# Low-pass transmission of a compliant bonded interface

Dear colleague,

A bond that stretches under load passes slow vibrations and reflects fast ones. For a film of molybdenum disulfide on sapphire, three quantities set the crossover: the acoustic impedances $Z_1$ and $Z_2$ of the two solids, and the spring constant $K$ of the bond per unit area. At normal incidence the transmitted fraction of the energy is

$$t(\omega)=\frac{4Z_1Z_2}{(Z_1+Z_2)^2+(\omega Z_1Z_2/K)^2}.$$

Below I derive this from the motion of the bond in time, which also shows what the cutoff frequency means.

## Premises and conventions

1. Solid 1 fills $x<0$ and solid 2 fills $x>0$. Both are linear, lossless and free of dispersion, with density $\rho_i$ and longitudinal modulus $M_i$.
2. The motion is longitudinal and along $x$, with displacement $u_i(x,t)$. The stress is $\sigma_i=M_i\,\partial u_i/\partial x$, positive in tension.
3. The bond at $x=0$ has no mass, so the stresses on its two faces are equal. It is a linear spring: $\sigma=K\delta$, where $\delta=u_2(0,t)-u_1(0,t)$ is its extension. The unit of $K$ is N/m³.
4. One wave arrives from solid 1, and none arrives from solid 2.

The equation of motion $\rho_i\,\partial^2u_i/\partial t^2=M_i\,\partial^2u_i/\partial x^2$ gives the wave speed $c_i=\sqrt{M_i/\rho_i}$. The impedance is $Z_i=\rho_ic_i=\sqrt{\rho_iM_i}$, and therefore $M_i/c_i=Z_i$.

## The bond as a relaxing spring

Let $f$, $g$ and $h$ be the incident, reflected and transmitted waves:

$$u_1=f(t-x/c_1)+g(t+x/c_1),\qquad u_2=h(t-x/c_2).$$

A derivative with respect to $x$ brings down $-1/c_i$ for a wave moving to the right and $+1/c_i$ for one moving to the left. With a prime for the derivative with respect to the argument, the stresses at $x=0$ are

$$\sigma_1=Z_1(g'-f'),\qquad \sigma_2=-Z_2h'.$$

Both equal $\sigma=K\delta$, which gives the two outgoing velocities:

$$g'=f'+\frac{K\delta}{Z_1},\qquad h'=-\frac{K\delta}{Z_2}.$$

The extension is $\delta=h-f-g$ at $x=0$. I differentiate it and insert these velocities:

$$\frac{d\delta}{dt}=h'-f'-g'=-\left(\frac{K}{Z_1}+\frac{K}{Z_2}\right)\delta-2f'.$$

It is convenient to define the rates

$$\gamma_1=\frac{K}{Z_1},\qquad \gamma_2=\frac{K}{Z_2},\qquad \omega_c=\gamma_1+\gamma_2=\frac{K(Z_1+Z_2)}{Z_1Z_2}.$$

The bond then obeys

$$\frac{d\delta}{dt}+\omega_c\,\delta=-2f'.$$

This is a first-order low-pass filter. Its input is the incident velocity $f'$, and its output is the extension, which is proportional to the transmitted stress. If the incident wave stops, the extension decays as $e^{-\omega_ct}$, because the stretched spring radiates its energy into both solids. The rates $\gamma_1$ and $\gamma_2$ are the contributions of the two solids to this decay.

## Response at one frequency

Take the time factor $e^{-i\omega t}$, with physical displacements given by real parts. At the interface let $f$, $g$ and $h$ have complex amplitudes $A$, $B$ and $C$, and let $\delta$ have amplitude $D$. Each time derivative becomes a factor $-i\omega$, so the equation of the bond reads

$$(\omega_c-i\omega)D=2i\omega A,\qquad D=\frac{2i\omega A}{\omega_c-i\omega}.$$

The relation $h'=-\gamma_2\delta$ becomes $-i\omega C=-\gamma_2D$, hence

$$\frac{C}{A}=\frac{\gamma_2D}{i\omega A}=\frac{2\gamma_2}{\omega_c-i\omega}.$$

Likewise $g'=f'+\gamma_1\delta$ becomes $-i\omega B=-i\omega A+\gamma_1D$, hence

$$\frac{B}{A}=1-\frac{2\gamma_1}{\omega_c-i\omega}=\frac{\gamma_2-\gamma_1-i\omega}{\gamma_1+\gamma_2-i\omega}.$$

## From amplitudes to energy

The material on the left of a plane does work on the material to its right at the rate $-\sigma\,\partial u/\partial t$ per unit area. For a wave moving to the right in solid $i$, the stress is $-Z_i$ times the velocity, so the energy flux is $Z_i$ times the squared velocity. For an amplitude $A$ the average over one period is $\tfrac12Z_i\omega^2|A|^2$.

In solid 1 the total flux is

$$-Z_1(g'-f')(g'+f')=Z_1(f'^2-g'^2).$$

The cross terms cancel, so the incident and reflected fluxes can be counted separately. The transmitted fraction is the ratio of the mean fluxes:

$$t=\frac{Z_2|C|^2}{Z_1|A|^2}=\frac{\gamma_1}{\gamma_2}\,\frac{4\gamma_2^2}{\omega_c^2+\omega^2}=\frac{4\gamma_1\gamma_2}{(\gamma_1+\gamma_2)^2+\omega^2}.$$

Here $Z_2/Z_1=\gamma_1/\gamma_2$ was used. Multiplying numerator and denominator by $(Z_1Z_2/K)^2$ turns $\gamma_1\gamma_2$ into $Z_1Z_2$ and $\gamma_1+\gamma_2$ into $Z_1+Z_2$. This is the formula at the head of the letter.

The reflected fraction follows from $B/A$:

$$r=\frac{|B|^2}{|A|^2}=\frac{(\gamma_1-\gamma_2)^2+\omega^2}{(\gamma_1+\gamma_2)^2+\omega^2}.$$

Since $(\gamma_1-\gamma_2)^2+4\gamma_1\gamma_2=(\gamma_1+\gamma_2)^2$, we have $r+t=1$. The spring stores energy during part of the cycle and returns it within the period.

## What the cutoff does

Factor out the value at zero frequency:

$$t(\omega)=\frac{t_0}{1+(\omega/\omega_c)^2},\qquad t_0=\frac{4Z_1Z_2}{(Z_1+Z_2)^2}.$$

The factor $t_0$ is the transmission of a rigid bond, obtained for $K\to\infty$ at fixed $\omega$. The bond stiffness enters through $\omega_c$ alone. At $\omega=\omega_c$ the transmission is half of $t_0$, and at $3\omega_c$ it is one tenth of $t_0$. For $\omega\gg\omega_c$ it approaches

$$t\simeq\frac{4}{Z_1Z_2}\,\frac{K^2}{\omega^2}.$$

Phonons above $\omega_c$ are thus suppressed progressively, with no sharp edge.

For your analysis, the reciprocal is the handy form:

$$\frac1t=\frac{(Z_1+Z_2)^2}{4Z_1Z_2}+\frac{Z_1Z_2}{4}\,\frac{\omega^2}{K^2}.$$

Plotted against $\omega^2$, it is a straight line. If its slope is $s$, the bond stiffness is $K=\tfrac12\sqrt{Z_1Z_2/s}$.

## Consequence for heat flow

Consider the heat carried by this one normal-incidence longitudinal channel. Add three premises: each solid emits thermally and independently of the other, each mode has the classical energy $k_BT$, and frequencies run up to $\Omega$.

In a length $L$ with periodic boundary conditions, the wave numbers are spaced by $2\pi/L$. The right-moving modes in $dk$ therefore have energy $k_BT\,dk/2\pi$ per unit length. They travel at speed $c_1$, and $c_1\,dk=d\omega$, so they carry the power $k_BT\,d\omega/2\pi$ to the interface. The speed has dropped out, and solid 2 emits by the same law.

The expression for $t$ is unchanged when $Z_1$ and $Z_2$ are exchanged, so both directions have the same transmission. The net power per unit temperature difference is

$$G(\Omega)=\frac{k_B}{2\pi}\int_0^\Omega t\,d\omega=\frac{k_B}{2\pi}\,t_0\omega_c\arctan\frac{\Omega}{\omega_c}.$$

Since $t_0\omega_c/4=K/(Z_1+Z_2)$,

$$G(\Omega)=\frac{k_BK}{Z_1+Z_2}\,\frac{2}{\pi}\arctan\frac{\Omega}{\omega_c}.$$

This is a conductance per channel, in W/K. For $\Omega\gg\omega_c$ it tends to $k_BK/(Z_1+Z_2)$, which is proportional to the bond stiffness. For $\Omega\ll\omega_c$ it tends to $k_Bt_0\Omega/2\pi$, which does not contain $K$. A stiffer bond therefore improves this channel when the thermal band extends beyond the cutoff.

## Numerical illustration: a model MoS₂ film on sapphire

Let the sapphire surface be normal to its $c$ axis. A longitudinal wave along this axis has the modulus $C_{33}=$ 500.9 GPa (compiled value, Oses 2018). The lattice constants are $a=$ 4.7589 Å and $c=$ 12.991 Å (compiled values, Lallet 2009). The hexagonal cell holds 6 formula units of Al₂O₃ and has the volume $\tfrac{\sqrt3}{2}a^2c$. With atomic masses of 26.98 amu for Al and 16.00 amu for O, the density is

$$\rho_2=\frac{6\,(2m_{\rm Al}+3m_{\rm O})}{\tfrac{\sqrt3}{2}a^2c}.$$

This gives $\rho_2=$ 3990 kg/m³ and $Z_2=\sqrt{\rho_2C_{33}}=$ 4.47 × 10⁷ kg/(m² s).

The MoS₂ film is represented by a model half-space with an assumed density of 5000 kg/m³ and an assumed out-of-plane modulus of 50 GPa. Its impedance is $Z_1=$ 1.58 × 10⁷ kg/(m² s). For the bond I take an assumed stiffness $K=$ 2 × 10¹⁹ N/m³. The results below belong to this model.

The cutoff is $\omega_c=$ 1.71 × 10¹² rad/s, or $\omega_c/2\pi=$ 2.73 × 10¹¹ Hz. The extension of the bond relaxes in the time $1/\omega_c=$ 5.84 × 10⁻¹³ s. The zero-frequency transmission is $t_0=$ 0.772. With $\omega=2\pi\nu$, the formula gives:

| Frequency $\nu$ (Hz) | Transmission $t$ | Ratio $t/t_0$ |
|---|---|---|
| 10¹¹ | 0.681 | 0.881 |
| 3 × 10¹¹ | 0.349 | 0.452 |
| 10¹² | 0.0534 | 0.0691 |

At the highest frequency in the table, the compliance of the bond has reduced the transmission to less than one tenth of its rigid-bond value.

Frequency $\nu$ runs along the horizontal axis of the figure, which shows the transmission $t$ for the assumed stiffness $K$, a quarter of it and four times it, with the impedances fixed at $Z_1=$ 1.58 × 10⁷ kg/(m² s) and $Z_2=$ 4.47 × 10⁷ kg/(m² s). All three curves start close to the rigid-bond value $t_0$ and bend over into a fall as $1/\nu^2$. A stiffer bond shifts the bend to higher frequency and leaves the shape of the curve unchanged.

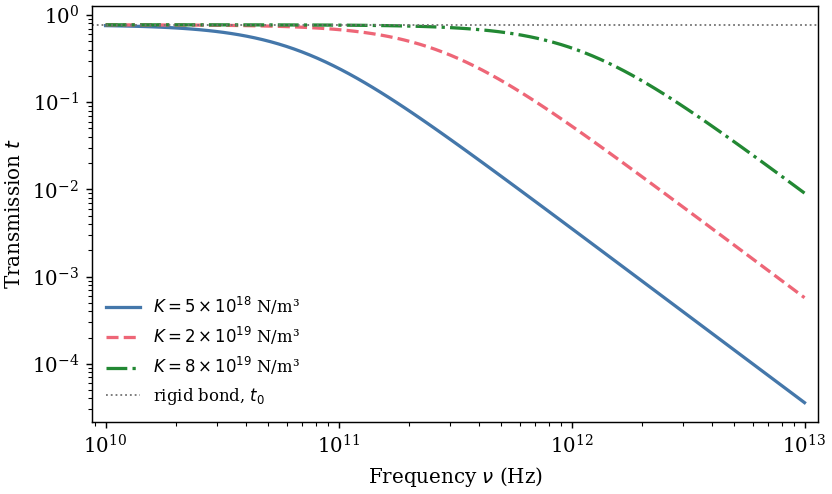

